\section*{The methyl-addition growth law for diamond}

\textbf{Student.} A methyl radical that lands on an open surface site brings one carbon atom. Why is the growth rate not the landing rate divided by the density of atoms in the crystal?

\textbf{Lecturer.} Because a landed methyl has two possible fates, and one of them returns the carbon to the gas. The growth law is the landing rate times the probability of the other fate:
\begin{equation}
G=\frac{k_3 n_s}{n_d}\,\theta\,[\mathrm{CH_3}]\,
\frac{[\mathrm{H}]}{[\mathrm{H}]+k_4/k_5}.
\label{eq:law}
\end{equation}
Here $G$ is the speed at which the surface advances along its normal, $n_s$ is the number of sites per area, $n_d$ is the number of carbon atoms per volume of diamond, and $\theta$ is the fraction of all sites that are open. Brackets denote numbers of particles per volume in the gas at the surface. The constants $k_1,k_2,k_3,k_5$ are therefore volumes per time, and $k_4$ is an inverse time.

\textbf{Student.} Which reactions stand behind it?

\textbf{Lecturer.} Five. Let $s$ be a surface site, with a dot when it is open:
\begin{equation}
\begin{array}{lcll}
s\mathrm{H}+\mathrm{H} &\to& s^{\bullet}+\mathrm{H_2} & (k_1)\\
s^{\bullet}+\mathrm{H} &\to& s\mathrm{H} & (k_2)\\
s^{\bullet}+\mathrm{CH_3} &\to& s\mathrm{CH_3} & (k_3)\\
s\mathrm{CH_3} &\to& s^{\bullet}+\mathrm{CH_3} & (k_4)\\
s\mathrm{CH_3}+\mathrm{H} &\to& s^{\bullet}+\mathrm{C_{dia}}+2\,\mathrm{H_2} & (k_5)
\end{array}
\label{eq:mech}
\end{equation}
The premises are these.
\begin{enumerate}
\item Every site has the same rates, whatever the state of its neighbours.
\item The gas composition at the surface and the temperature are constant in time, and all five rate constants, $[\mathrm{H}]$ and $[\mathrm{CH_3}]$ are positive.
\item The last line is a lumped step with rate $k_5[\mathrm{H}]$ per adsorbed methyl, and it is irreversible.
\item Each incorporation replaces the old site by one new site, so $n_s$ stays constant.
\item No other species adds carbon to the surface, removes it, or changes the state of a site.
\end{enumerate}

\textbf{Student.} The methyl carries three hydrogen atoms, and a carbon atom inside diamond carries none. Does the last line lose hydrogen?

\textbf{Lecturer.} Count it. On the left there are three hydrogen atoms in the methyl and one in the gas, which makes four. On the right there are two molecules of $\mathrm{H_2}$, which also makes four. The unpaired electron balances too: the hydrogen atom brings one, and the new open site keeps one. One carbon atom enters and one is incorporated.

\textbf{Student.} But a lumped step contains several elementary steps. Why should its rate be proportional to $[\mathrm{H}]$?

\textbf{Lecturer.} That is the content of premise 3, and the law inherits it. One case that satisfies it is a first abstraction of hydrogen from the methyl at rate $k_5[\mathrm{H}]$, followed by steps so fast that their duration can be set to zero and none of which leads back.

\subsection*{The balance of adsorbed methyl}

\textbf{Student.} Then write the balance.

\textbf{Lecturer.} Let $h$, $\theta$ and $a$ be the fractions of sites that are hydrogen-capped, open and methyl-covered. These are all the states in the mechanism, so
\begin{equation}
h+\theta+a=1.
\label{eq:norm}
\end{equation}
I abbreviate two rates,
\begin{equation}
\alpha=k_3[\mathrm{CH_3}],\qquad \lambda=k_4+k_5[\mathrm{H}].
\label{eq:abbr}
\end{equation}
An open site receives a methyl at rate $\alpha$. An adsorbed methyl disappears at rate $\lambda$, because its two loss channels compete and their rates add. Hence
\begin{equation}
\frac{da}{dt}=\alpha\theta-\lambda a .
\label{eq:dadt}
\end{equation}
In the stationary state the left side vanishes, and
\begin{equation}
a=\frac{\alpha\theta}{\lambda}
=\frac{k_3[\mathrm{CH_3}]\,\theta}{k_4+k_5[\mathrm{H}]}.
\label{eq:a}
\end{equation}

\textbf{Student.} That is a coverage. Where does a speed come from?

\textbf{Lecturer.} From counting atoms. Per area and time, $n_s k_5[\mathrm{H}]a$ carbon atoms are incorporated. In a time $dt$ the surface advances by $G\,dt$, and the new slab holds $n_d G\,dt$ atoms per area. The two counts are equal:
\begin{equation}
n_d\,G=n_s\,k_5[\mathrm{H}]\,a .
\label{eq:count}
\end{equation}
Insert (\ref{eq:a}):
\begin{equation}
G=\frac{n_s}{n_d}\,k_3\theta[\mathrm{CH_3}]\,
\frac{k_5[\mathrm{H}]}{k_4+k_5[\mathrm{H}]} .
\label{eq:G1}
\end{equation}
Dividing the numerator and denominator of the last fraction by $k_5$ gives (\ref{eq:law}). The units agree as well: $k_3[\mathrm{CH_3}]$ is an inverse time, $n_s/n_d$ is a length, and the remaining factors are pure numbers.

\textbf{Student.} You called the last fraction a probability. The balance contains no probabilities.

\textbf{Lecturer.} Follow one methyl from its landing at $t=0$. Its loss rate $\lambda$ is constant, so it is still adsorbed at time $t$ with probability $e^{-\lambda t}$. It is incorporated between $t$ and $t+dt$ with probability $k_5[\mathrm{H}]e^{-\lambda t}dt$. Summed over all times, the probability of incorporation is
\begin{equation}
p=\int_0^\infty k_5[\mathrm{H}]\,e^{-\lambda t}\,dt
=\frac{k_5[\mathrm{H}]}{k_4+k_5[\mathrm{H}]} .
\label{eq:p}
\end{equation}
Landings per area and time number $n_s\alpha\theta$. Multiplying by $p$ and dividing by $n_d$ reproduces (\ref{eq:G1}).

\textbf{Student.} A methyl that desorbs may land again. Is it then counted twice?

\textbf{Lecturer.} Its landings are counted twice, and correctly so, because $\alpha$ is a rate of landings and each landing has its own outcome. Its carbon is counted at most once, because incorporation is irreversible and ends its history in the gas.

\subsection*{The fraction of open sites}

\textbf{Student.} The law still contains $\theta$. May I set it to $k_1/(k_1+k_2)$, the value from capping and uncapping alone?

\textbf{Lecturer.} Let the balance decide. Capped sites are made from open ones at rate $k_2[\mathrm{H}]$ and opened at rate $k_1[\mathrm{H}]$, so
\begin{equation}
\frac{dh}{dt}=k_2[\mathrm{H}]\theta-k_1[\mathrm{H}]h .
\label{eq:dhdt}
\end{equation}
In the stationary state $[\mathrm{H}]$ cancels, and
\begin{equation}
h=r\theta,\qquad r=\frac{k_2}{k_1}.
\label{eq:h}
\end{equation}
Now put (\ref{eq:a}) and (\ref{eq:h}) into (\ref{eq:norm}). This gives $\theta(r+1+\alpha/\lambda)=1$, or
\begin{equation}
\theta=\frac{1}{1+r+\alpha/\lambda}.
\label{eq:theta}
\end{equation}
Your value is $1/(1+r)$. It is the limit $\alpha/\lambda\to0$, in which adsorbed methyl occupies a vanishing fraction of the sites. For any positive $\alpha$ the true $\theta$ is smaller.

\textbf{Student.} You let every incorporation leave an open site. Suppose the new site is capped by hydrogen at once. Does the law collapse?

\textbf{Lecturer.} The form (\ref{eq:law}) survives, because its derivation used the balance of $a$ and the count of atoms, and neither asks what the new site looks like. The value of $\theta$ changes. Capped sites gain an extra source $k_5[\mathrm{H}]a$, so the stationary balance becomes
\begin{equation}
k_1[\mathrm{H}]h=k_2[\mathrm{H}]\theta+k_5[\mathrm{H}]a ,
\qquad
h=r\theta+\frac{k_5}{k_1}\,a .
\label{eq:hcap}
\end{equation}
With $a=\alpha\theta/\lambda$ and the sum rule (\ref{eq:norm}),
\begin{equation}
\theta_{\mathrm{cap}}=
\frac{1}{1+r+(1+k_5/k_1)\,\alpha/\lambda}.
\label{eq:thetacap}
\end{equation}
The open fraction is lower than in (\ref{eq:theta}), and both forms share the limit $1/(1+r)$. I return to the mechanism (\ref{eq:mech}), where the new site is open.

\textbf{Student.} Everything rests on the stationary state. Does the surface get there?

\textbf{Lecturer.} Eliminate $h=1-\theta-a$. The equation for the open sites is then
\begin{equation}
\frac{d\theta}{dt}=k_1[\mathrm{H}](1-\theta-a)
-k_2[\mathrm{H}]\theta-\alpha\theta+\lambda a .
\label{eq:dthdt}
\end{equation}
Together with (\ref{eq:dadt}) it forms a linear system for $(\theta,a)$ with the matrix
\begin{equation}
J=\left(\begin{array}{cc}
-(k_1+k_2)[\mathrm{H}]-\alpha & \lambda-k_1[\mathrm{H}]\\
\alpha & -\lambda
\end{array}\right).
\label{eq:J}
\end{equation}
Its trace is negative, since both diagonal entries are. In its determinant the terms $\alpha\lambda$ cancel:
\begin{equation}
\det J=(k_1+k_2)[\mathrm{H}]\lambda+k_1[\mathrm{H}]\alpha>0 .
\label{eq:det}
\end{equation}
A real two-by-two matrix with negative trace and positive determinant has two eigenvalues with negative real parts. Deviations from the stationary state therefore decay from any starting coverage.

\subsection*{The law in terms of the gas}

\textbf{Student.} If $\theta$ depends on both concentrations, I cannot read the effect of hydrogen from (\ref{eq:law}) at a glance.

\textbf{Lecturer.} Then remove $\theta$. Inserting (\ref{eq:theta}) into (\ref{eq:G1}) and multiplying numerator and denominator by $\lambda$ gives
\begin{equation}
G=\frac{n_s}{n_d}\,\frac{\alpha\,k_5[\mathrm{H}]}{D},
\qquad D=(1+r)\lambda+\alpha .
\label{eq:full}
\end{equation}
Two limits test it. When $[\mathrm{H}]\to\infty$ at fixed $[\mathrm{CH_3}]$, every landed methyl is incorporated, and
\begin{equation}
G\to\frac{n_s}{n_d}\,\frac{k_3[\mathrm{CH_3}]}{1+r}.
\label{eq:lim1}
\end{equation}
When $[\mathrm{CH_3}]\to\infty$ at fixed $[\mathrm{H}]$, every site is covered by methyl, and
\begin{equation}
G\to\frac{n_s}{n_d}\,k_5[\mathrm{H}].
\label{eq:lim2}
\end{equation}
Landing sets the pace in the first limit and incorporation sets it in the second.

\textbf{Student.} So doubling the atomic hydrogen need not double the growth?

\textbf{Lecturer.} It does not. At fixed $[\mathrm{CH_3}]$ the numerator of (\ref{eq:full}) doubles, while $D$ grows by $(1+r)k_5[\mathrm{H}]$. The ratio of the new rate to the old one is
\begin{equation}
\rho=\frac{2D}{D+(1+r)k_5[\mathrm{H}]} .
\label{eq:rho}
\end{equation}
It is below 2 because the added term is positive. It is above 1 because $D$ exceeds $(1+r)k_5[\mathrm{H}]$.

\textbf{Student.} A torch burns at atmospheric pressure. If I raise the pressure at fixed mole fractions, both concentrations rise. Does $G$ then go as the square of the pressure?

\textbf{Lecturer.} Keep the temperature and the rate constants fixed as well, and treat the gas as ideal. Both concentrations are then proportional to the pressure $P$. The numerator of (\ref{eq:full}) goes as $P^2$. In $D$, the part $(1+r)k_4$ is constant and the rest is proportional to $P$. The local exponent is therefore
\begin{equation}
m=\frac{d\ln G}{d\ln P}
=2-\frac{D-(1+r)k_4}{D}
=1+\frac{(1+r)k_4}{D}.
\label{eq:m}
\end{equation}
Since $D>(1+r)k_4$, the exponent lies between 1 and 2. Desorption is what lifts it above 1.

\subsection*{A model oxygen-acetylene torch}

\textbf{Student.} Put numbers in for a torch.

\textbf{Lecturer.} Take a model torch at a pressure of 101325 Pa, with gas and surface both at 1200 K where they meet. The mole fractions in the gas at the surface are assumed to be 2 × 10⁻³ for H and 10⁻⁵ for $\mathrm{CH_3}$. The remaining parameters are assumed too:

\begin{center}
\begin{tabular}{lll}
Assumed parameter & Value & Unit\\
\hline
$k_1$ & 5 × 10⁻¹² & $\mathrm{cm^3\,s^{-1}}$\\
$k_2$ & 3 × 10⁻¹¹ & $\mathrm{cm^3\,s^{-1}}$\\
$k_3$ & 1.5 × 10⁻¹¹ & $\mathrm{cm^3\,s^{-1}}$\\
$k_4$ & 10⁴ & $\mathrm{s^{-1}}$\\
$k_5$ & 3 × 10⁻¹² & $\mathrm{cm^3\,s^{-1}}$\\
$n_s$ & 1.5 × 10¹⁵ & $\mathrm{cm^{-2}}$\\
$n_d$ & 1.8 × 10²³ & $\mathrm{cm^{-3}}$
\end{tabular}
\end{center}

\textbf{Student.} The law wants concentrations, and you gave mole fractions.

\textbf{Lecturer.} The ideal-gas law converts them. For a species $X$ with mole fraction $x_X$,
\begin{equation}
[X]=\frac{x_X P}{k_B T}.
\label{eq:ideal}
\end{equation}
This gives $[\mathrm{H}]=$ 1.22 × 10¹⁶ $\mathrm{cm^{-3}}$ and $[\mathrm{CH_3}]=$ 6.12 × 10¹³ $\mathrm{cm^{-3}}$.

The hydrogen concentration at which half of the landed methyls are incorporated is $k_4/k_5=$ 3.33 × 10¹⁵ $\mathrm{cm^{-3}}$. The torch lies above it, and (\ref{eq:p}) gives an incorporation probability of 0.786.

\textbf{Student.} And the open sites?

\textbf{Lecturer.} The rates in (\ref{eq:abbr}) are $\alpha=$ 917 $\mathrm{s^{-1}}$ and $\lambda=$ 4.67 × 10⁴ $\mathrm{s^{-1}}$. With $r=$ 6, equation (\ref{eq:theta}) yields $\theta=$ 0.1425, against 0.1429 from capping and uncapping alone. Methyl covers a fraction 0.00280 of the sites. Had each new site been born capped, (\ref{eq:thetacap}) would lower $\theta$, and $G$ with it, by 0.17 percent.

The growth law (\ref{eq:law}) now gives
\begin{center}
$G=$ 8.56 $\mathrm{nm\,s^{-1}}$,
\end{center}
which adds 30.8 $\mu\mathrm{m}$ of diamond in one hour.

\textbf{Student.} What would more hydrogen buy in this torch?

\textbf{Lecturer.} Doubling $[\mathrm{H}]$ at fixed $[\mathrm{CH_3}]$ multiplies $G$ by $\rho=$ 1.12, from (\ref{eq:rho}). The local pressure exponent (\ref{eq:m}) is $m=$ 1.21. Both numbers, like $G$ itself, belong to the model with its assumed parameters.

The growth rate $G$ from (\ref{eq:full}) is plotted against $[\mathrm{H}]$, with $[\mathrm{CH_3}]$ held at 6.12 × 10¹³ $\mathrm{cm^{-3}}$, the temperature at 1200 K and the other parameters as in the table. It climbs steeply at low $[\mathrm{H}]$, where most landed methyls desorb, and then flattens towards the landing limit (\ref{eq:lim1}) of 10.9 $\mathrm{nm\,s^{-1}}$. The model torch already sits on the flattening part, which is why doubling its hydrogen buys so little.

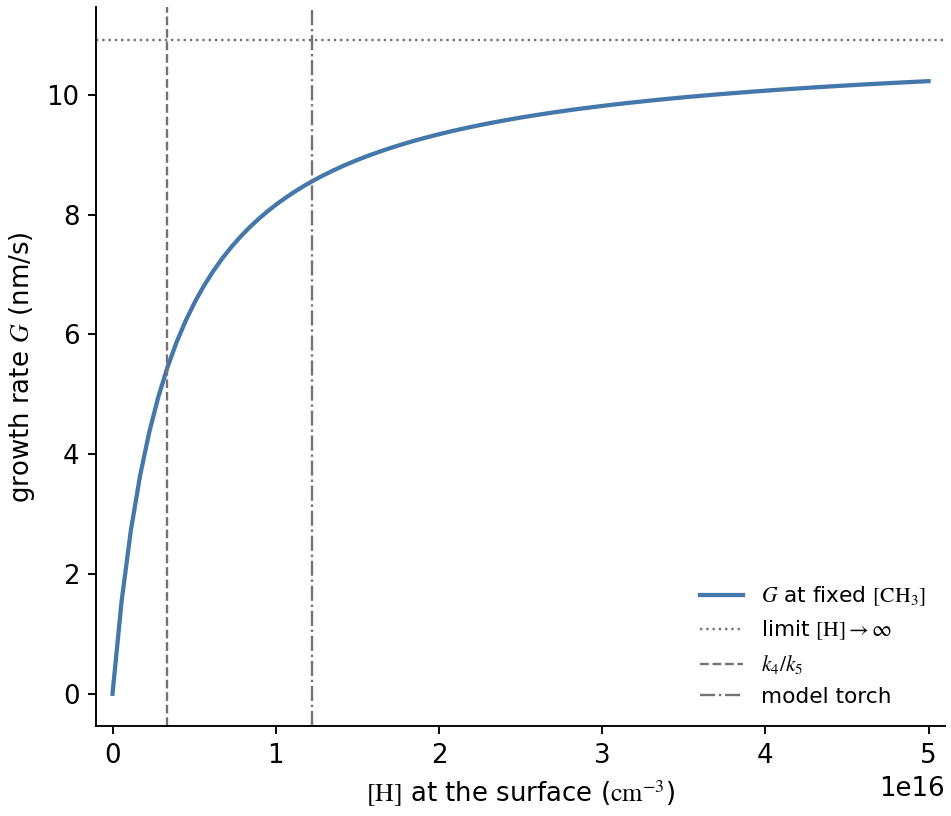

